Dear colleague,

Periodic annealing lengthens the life of a memory cell up to a limit that is set by the permanent part of the cycling damage. For your embedded memory, with 5 percent of each block's damage permanent, the limit is a factor of 20. Below I derive this twice, first by following the damage of each block as it ages, then by solving a balance for the whole cell. After that I list what each route assumes.

\section*{The model and its conventions}

A block is a fixed number of program and erase cycles. I measure damage as a shift of the threshold voltage and take shifts from different blocks to add. Each block adds the same damage $d>0$. A fraction $p$ of it, with $0<p<1$, is permanent, and the remaining $(1-p)d$ is recoverable. After each block comes one anneal, which removes a fraction $r$ of the recoverable damage present at that moment, with $0<r\le 1$. It leaves the permanent damage as it is. The cell starts undamaged.

Damage grows during a block, so the peak in block $k$ is reached at the end of that block, before the anneal that follows. I call this peak $D_k$. The cell passes block $k$ if $D_k\le D_f$, where $D_f$ is the failure limit, and its lifetime is the number of blocks passed before the first failure. It is convenient to measure the limit in blocks,
\begin{equation}
M=\frac{D_f}{d},\qquad M>1 .
\label{eq:M}
\end{equation}

The reference is an identical cell that is never annealed. Its damage after $k$ blocks is $kd$, so its lifetime $N_0$ is the largest whole number not above $M$. With $N_a$ for the lifetime of the annealed cell, the endurance gain is
\begin{equation}
G=\frac{N_a}{N_0}.
\label{eq:gain}
\end{equation}

The two statements to be derived are
\begin{equation}
D_k=pdk+(1-p)d\,\frac{1-(1-r)^k}{r}
\label{eq:peak}
\end{equation}
and
\begin{equation}
G\to\frac1p\qquad\text{when}\qquad \frac{D_f}{d/r}=rM\to\infty
\label{eq:limit}
\end{equation}
at fixed $p$. Since $r\le1$, the condition in \eqref{eq:limit} also makes $M$ itself grow without bound.

\section*{First route: follow each block as it ages}

\textbf{The peak damage.} Take the recoverable damage that block $j$ leaves behind. When it is created it amounts to $(1-p)d$. By the end of a later block $k$ it has gone through the anneals after blocks $j,j+1,\dots,k-1$, which are $k-j$ in number. Each of them leaves a fraction $1-r$, so what remains is
\begin{equation}
(1-p)d\,(1-r)^{k-j}.
\label{eq:age}
\end{equation}
The damage of block $k$ itself has seen no anneal yet, and \eqref{eq:age} gives it in full for $j=k$, with the zeroth power read as 1.

The recoverable part of the peak is the sum of \eqref{eq:age} over all blocks from $j=1$ to $j=k$. With the age $n=k-j$ as the summation index it is $(1-p)d\,S_k$, where
\begin{equation}
S_k=\sum_{n=0}^{k-1}(1-r)^n .
\label{eq:S}
\end{equation}
Multiply $S_k$ by $1-r$ and subtract the product from $S_k$. All terms cancel except the first of one sum and the last of the other:
\begin{equation}
S_k-(1-r)S_k=1-(1-r)^k .
\end{equation}
The left side is $rS_k$, hence
\begin{equation}
S_k=\frac{1-(1-r)^k}{r}.
\label{eq:Sclosed}
\end{equation}
The permanent part has grown by $pd$ in each of $k$ blocks and equals $pdk$. Adding the two parts gives \eqref{eq:peak}.

\textbf{Bounds on the peak.} The sum \eqref{eq:S} starts with the term 1 and has no negative terms, so $S_k\ge1$. The numerator in \eqref{eq:Sclosed} does not exceed 1, so $S_k\le1/r$. The peak therefore lies between two straight lines in $k$,
\begin{equation}
pk+(1-p)\;\le\;\frac{D_k}{d}\;\le\;pk+\frac{1-p}{r}.
\label{eq:lines}
\end{equation}
Both lines have the slope $p$, whatever the anneal strength $r$. The peaks also rise from block to block, because \eqref{eq:S} gains one term each time:
\begin{equation}
D_{k+1}-D_k=pd+(1-p)d\,(1-r)^k>0 .
\label{eq:step}
\end{equation}
Once a peak has exceeded the limit, all later ones do so too. The lifetime $N_a$ is thus the largest $k$ with $D_k\le D_f$.

\textbf{Bounds on the lifetime.} The last block passed satisfies $D_{N_a}/d\le M$. The lower line in \eqref{eq:lines} then gives
\begin{equation}
N_a\le\frac{M-1+p}{p}.
\label{eq:Nup}
\end{equation}
In the other direction, the upper line shows that a block $k$ is passed whenever $k\le[M-(1-p)/r]/p$. The largest whole number that meets this condition lies less than one block below the bound, so
\begin{equation}
N_a>\frac1p\left(M-\frac{1-p}{r}\right)-1 .
\label{eq:Nlow}
\end{equation}
If the right side is negative, \eqref{eq:Nlow} holds because a lifetime is not negative.

\textbf{Bounds on the gain.} The reference lifetime obeys $M-1<N_0\le M$. Divide \eqref{eq:Nup} by the smaller value $M-1$:
\begin{equation}
G<\frac{M-1+p}{p(M-1)}=\frac1p+\frac{1}{M-1}.
\label{eq:Gup}
\end{equation}
For the lower bound, $G\ge N_a/M$, and \eqref{eq:Nlow} gives
\begin{equation}
G>\frac1p\left[1-\frac1M\left(\frac{1-p}{r}+p\right)\right].
\end{equation}
Since $r\le1$, we have $p\le p/r$, and the round bracket is at most $1/r$. Therefore
\begin{equation}
G>\frac1p\left(1-\frac{1}{rM}\right)=\frac1p\left(1-\frac{d}{rD_f}\right).
\label{eq:Glow}
\end{equation}
When $rM\to\infty$, the bounds \eqref{eq:Gup} and \eqref{eq:Glow} both tend to $1/p$. The gain lies between them and has the same limit, which proves \eqref{eq:limit}.

The ratio $d/r$ now has a direct meaning: divided by $D_f$, it bounds the fraction by which the gain can fall short of $1/p$. To keep this shortfall below a fraction $\varepsilon$, it suffices that $D_f\ge d/(\varepsilon r)$. If $M$ is a whole number, then $N_0=M$, and \eqref{eq:Nup} gives the sharper statement
\begin{equation}
G\le\frac1p\left(1-\frac{1-p}{M}\right)<\frac1p ,
\label{eq:sharp}
\end{equation}
so that the limit is approached from below.

\section*{Second route: a balance for the whole cell}

\textbf{The peak damage.} This time I don't ask which block a piece of damage came from. Let $Q_k$ be the permanent and $R_k$ the recoverable damage of the cell at the end of block $k$, with $Q_0=R_0=0$. Between one peak and the next, an anneal leaves the fraction $1-r$ of the recoverable total, and a block adds fresh damage:
\begin{equation}
Q_k=Q_{k-1}+pd,\qquad R_k=(1-r)R_{k-1}+(1-p)d .
\label{eq:balance}
\end{equation}
To solve both balances at once, pack each sequence into a power series,
\begin{equation}
\hat Q(z)=\sum_{k=0}^{\infty}Q_kz^k,\qquad \hat R(z)=\sum_{k=0}^{\infty}R_kz^k,\qquad |z|<1 .
\end{equation}
The series converge, since neither $Q_k$ nor $R_k$ can exceed the total damage $kd$ created so far. Multiply \eqref{eq:balance} by $z^k$ and sum from $k=1$. A shift of the index by one becomes a factor $z$, and a constant source becomes $z/(1-z)$ times that constant:
\begin{equation}
\hat Q=z\hat Q+\frac{pd\,z}{1-z},\qquad
\hat R=(1-r)z\hat R+\frac{(1-p)d\,z}{1-z}.
\end{equation}
These are ordinary linear equations, with the solutions
\begin{equation}
\hat Q=\frac{pd\,z}{(1-z)^2},\qquad
\hat R=\frac{(1-p)d\,z}{(1-z)\,[1-(1-r)z]}.
\label{eq:hat}
\end{equation}
The second one splits into partial fractions,
\begin{equation}
\frac{z}{(1-z)[1-(1-r)z]}=\frac1r\left[\frac{1}{1-z}-\frac{1}{1-(1-r)z}\right],
\label{eq:pf}
\end{equation}
as you can confirm by putting the right side over a common denominator: the numerator is $[1-(1-r)z]-(1-z)=rz$.

Now read off the coefficient of $z^k$. In $z/(1-z)^2$ it is $k$. In $1/(1-z)$ it is 1, and in $1/[1-(1-r)z]$ it is $(1-r)^k$. Hence
\begin{equation}
Q_k=pdk,\qquad R_k=(1-p)d\,\frac{1-(1-r)^k}{r},
\end{equation}
and $D_k=Q_k+R_k$ is again \eqref{eq:peak}.

\textbf{The lifetime as a root.} Instead of enclosing the lifetime between bounds, I now solve for it. Take first $0<r<1$ and define
\begin{equation}
\lambda=-\ln(1-r)>0,\qquad b=\frac{1-p}{r}.
\end{equation}
Let the block number become a real variable $x$. The damage reaches the limit where
\begin{equation}
px+b\left(1-e^{-\lambda x}\right)=M .
\label{eq:cross}
\end{equation}
The left side is zero at $x=0$ and increases without bound, so there is one positive root $x_a$. The lifetime in whole blocks is $x_a$ rounded down.

Set $a=(M-b)/p$, which is the root that \eqref{eq:cross} would have without its exponential term. The equation becomes
\begin{equation}
x_a-a=\frac bp\,e^{-\lambda x_a}.
\label{eq:shift}
\end{equation}
With $w=\lambda(x_a-a)$, and after multiplication by $\lambda e^{w}$, this reads
\begin{equation}
w\,e^{w}=y,\qquad y=\frac{\lambda b}{p}\,e^{-\lambda a}.
\end{equation}
For $y>0$ the positive solution $w$ is by definition the Lambert function $W(y)$. The lifetime is therefore
\begin{equation}
x_a=\frac{M-b}{p}+\frac{W(y)}{\lambda}.
\label{eq:lambert}
\end{equation}

\textbf{The gain.} The reference cell reaches the limit at $x_0=M$. The ratio of the two real lifetimes is
\begin{equation}
g=\frac{x_a}{x_0}=\frac1p\left(1-\frac bM\right)+\frac{W(y)}{\lambda M}.
\label{eq:g}
\end{equation}
By \eqref{eq:shift}, $W(y)/\lambda=x_a-a$ is positive and smaller than $b/p$. Inserting these two bounds in \eqref{eq:g} yields
\begin{equation}
\frac1p\left(1-\frac{(1-p)d}{rD_f}\right)<g<\frac1p .
\label{eq:gbound}
\end{equation}
As $rM\to\infty$ the left side tends to $1/p$, and so does $g$.

For $r=1$ the recoverable damage at each peak is $(1-p)d$. The crossing is then at $x_a=(M-1+p)/p$, and $g=(1/p)[1-(1-p)/M]$ has the same limit.

It remains to return to whole blocks. Rounding down changes $x_a$ and $x_0$ by less than one block each. Both grow without bound in the limit, so the ratio of the rounded lifetimes tends to the same value as $g$. This is \eqref{eq:limit} once more.

\section*{What each route assumes}

Both routes use equal blocks, a fixed split $p$, additive damage and an anneal that doesn't touch the permanent part. They differ in the rest.

The first route assumes that the damage of each block can be followed separately, and that each anneal reduces every block's share by the same factor. It counts whole blocks throughout and covers $r=1$ without special treatment.

The second route assumes a law for the total recoverable damage alone. Anneals that remove old and fresh damage in different proportions satisfy \eqref{eq:balance} too, as long as the removed part of the total is $r$. In return, this route extends the block number to real values, needs $r<1$ for the logarithm, and has to treat $r=1$ apart.

The limit $1/p$ rests on less than the peak formula. Suppose that the anneal follows some other law, but that the recoverable damage at the peaks stays below a fixed value $B$. Then
\begin{equation}
pdk\le D_k\le pdk+B .
\label{eq:general}
\end{equation}
The left inequality gives $N_a\le M/p$. The right one shows that all blocks up to $(M-B/d)/p$ are passed. Divided by $N_0$, both bounds tend to $1/p$ when $M\to\infty$ at fixed $B/d$.

An anneal strength that varies is one such case. Let every anneal remove at least a fraction $r_{\min}>0$. If one peak has $R_{k-1}\le(1-p)d/r_{\min}$, the next has
\begin{equation}
R_k\le(1-r_{\min})\frac{(1-p)d}{r_{\min}}+(1-p)d=\frac{(1-p)d}{r_{\min}} .
\end{equation}
The bound holds at $R_0=0$ and so for all blocks. Your anneals may thus differ from one another without changing the limit.

\section*{Numbers for the embedded memory}

Take $p$ as 5 percent, an assumed anneal strength $r=0.4$ and an assumed damage of 2 mV per block. The recoverable damage at the peaks then stays below $(1-p)d/r$, which is 4.75 mV. The table uses three assumed failure limits. Since each $M$ is a whole number, it is also the reference lifetime $N_0$. The lifetime $N_a$ comes from \eqref{eq:lambert}, rounded down, and the last column is the lower bound \eqref{eq:Glow}.

\begin{center}
\begin{tabular}{ccccc}
$M=N_0$ & $D_f$ (mV) & $N_a$ & $G$ & lower bound on $G$\\
\hline
5 & 10 & 52 & 10.4 & 10\\
20 & 40 & 352 & 17.6 & 17.5\\
200 & 400 & 3952 & 19.76 & 19.75
\end{tabular}
\end{center}

The condition on $d/r$ matters. With a weaker anneal, assumed to remove a fraction 0.1, and $M=5$, the limit $D_f$ is smaller than $d/r$. The annealed cell then passes 6 blocks, and the gain is 1.2. The permanent fraction is the same as before, but the cell fails while its recoverable damage is still building up.

$M$, the failure limit in blocks, is varied in the plot of the gain $g$ from \eqref{eq:g}, with $p$ held at 5 percent and $r$ equal to 0.4, 0.1 or 0.01. All three curves rise towards the same limit $1/p$, but the weaker the anneal, the larger the $M$ needed to come close to it.

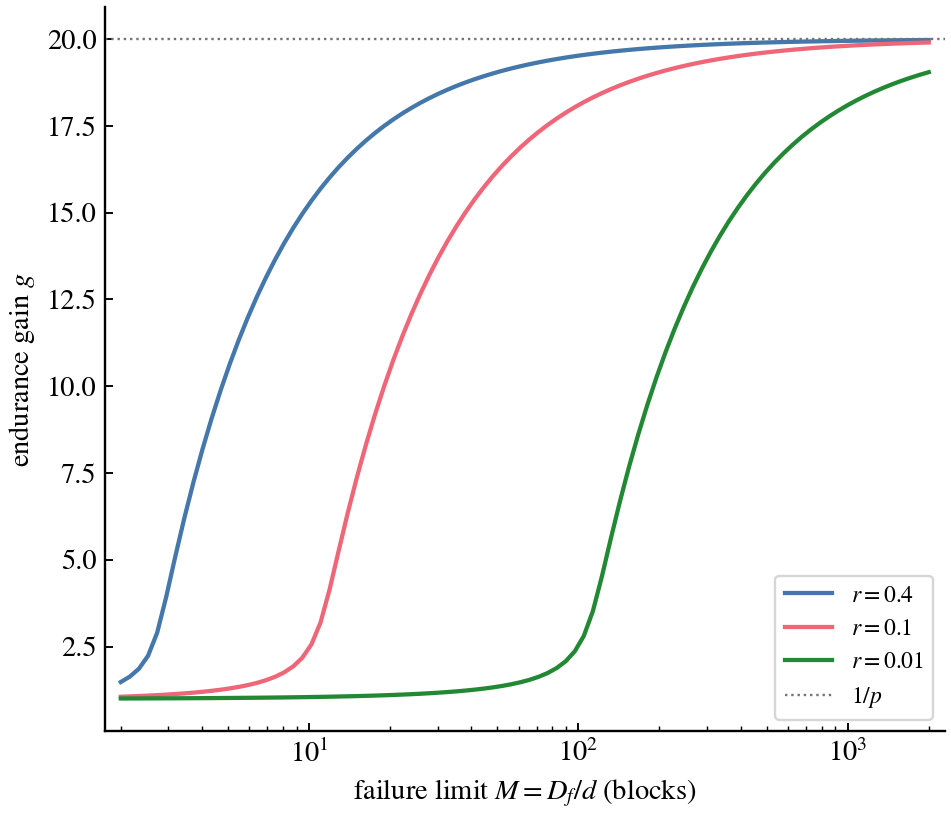

The table also tells you what rarer anneals cost. If you anneal after every $m$ blocks, a group of $m$ blocks plays the part of one block. It adds damage $md$, of which the fraction $p$ is permanent. The limit stays at $1/p$, while $M$ is replaced by $M/m$. For $m=10$ and the largest limit in the table, this leads to the row with $M=20$: counted in whole groups, the gain is 17.6 instead of 19.76.

\section*{Getting $p$ and $r$ from your own peaks}

Three successive peaks determine both parameters. Let $\Delta_k=D_k-D_{k-1}$ with $D_0=0$. From \eqref{eq:step},
\begin{equation}
\Delta_k=pd+(1-p)d\,(1-r)^{k-1},
\end{equation}
so that $\Delta_1=d$. The constant $pd$ drops out of differences:
\begin{equation}
\Delta_1-\Delta_2=(1-p)d\,r,\qquad \Delta_2-\Delta_3=(1-p)d\,r(1-r).
\end{equation}
For $0<r<1$ their ratio gives $r$, and the first of them then gives $p$:
\begin{equation}
r=1-\frac{\Delta_2-\Delta_3}{\Delta_1-\Delta_2},\qquad
p=1-\frac{\Delta_1-\Delta_2}{r\,\Delta_1}.
\label{eq:fit}
\end{equation}
In the model cell with $r=0.4$, the first three peaks are 2 mV, 3.24 mV and 4.02 mV, and \eqref{eq:fit} returns the values of $r$ and $p$ put in.

A fourth peak tests the model, because the differences of the increments must keep shrinking by the same factor:
\begin{equation}
D_4=D_3+\Delta_3-(1-r)(\Delta_2-\Delta_3).
\end{equation}
For the model cell this predicts 4.53 mV. A fourth peak contradicts at least one premise of the model if it differs from the prediction by more than the errors of all four readings, carried through \eqref{eq:fit} and this formula, can explain.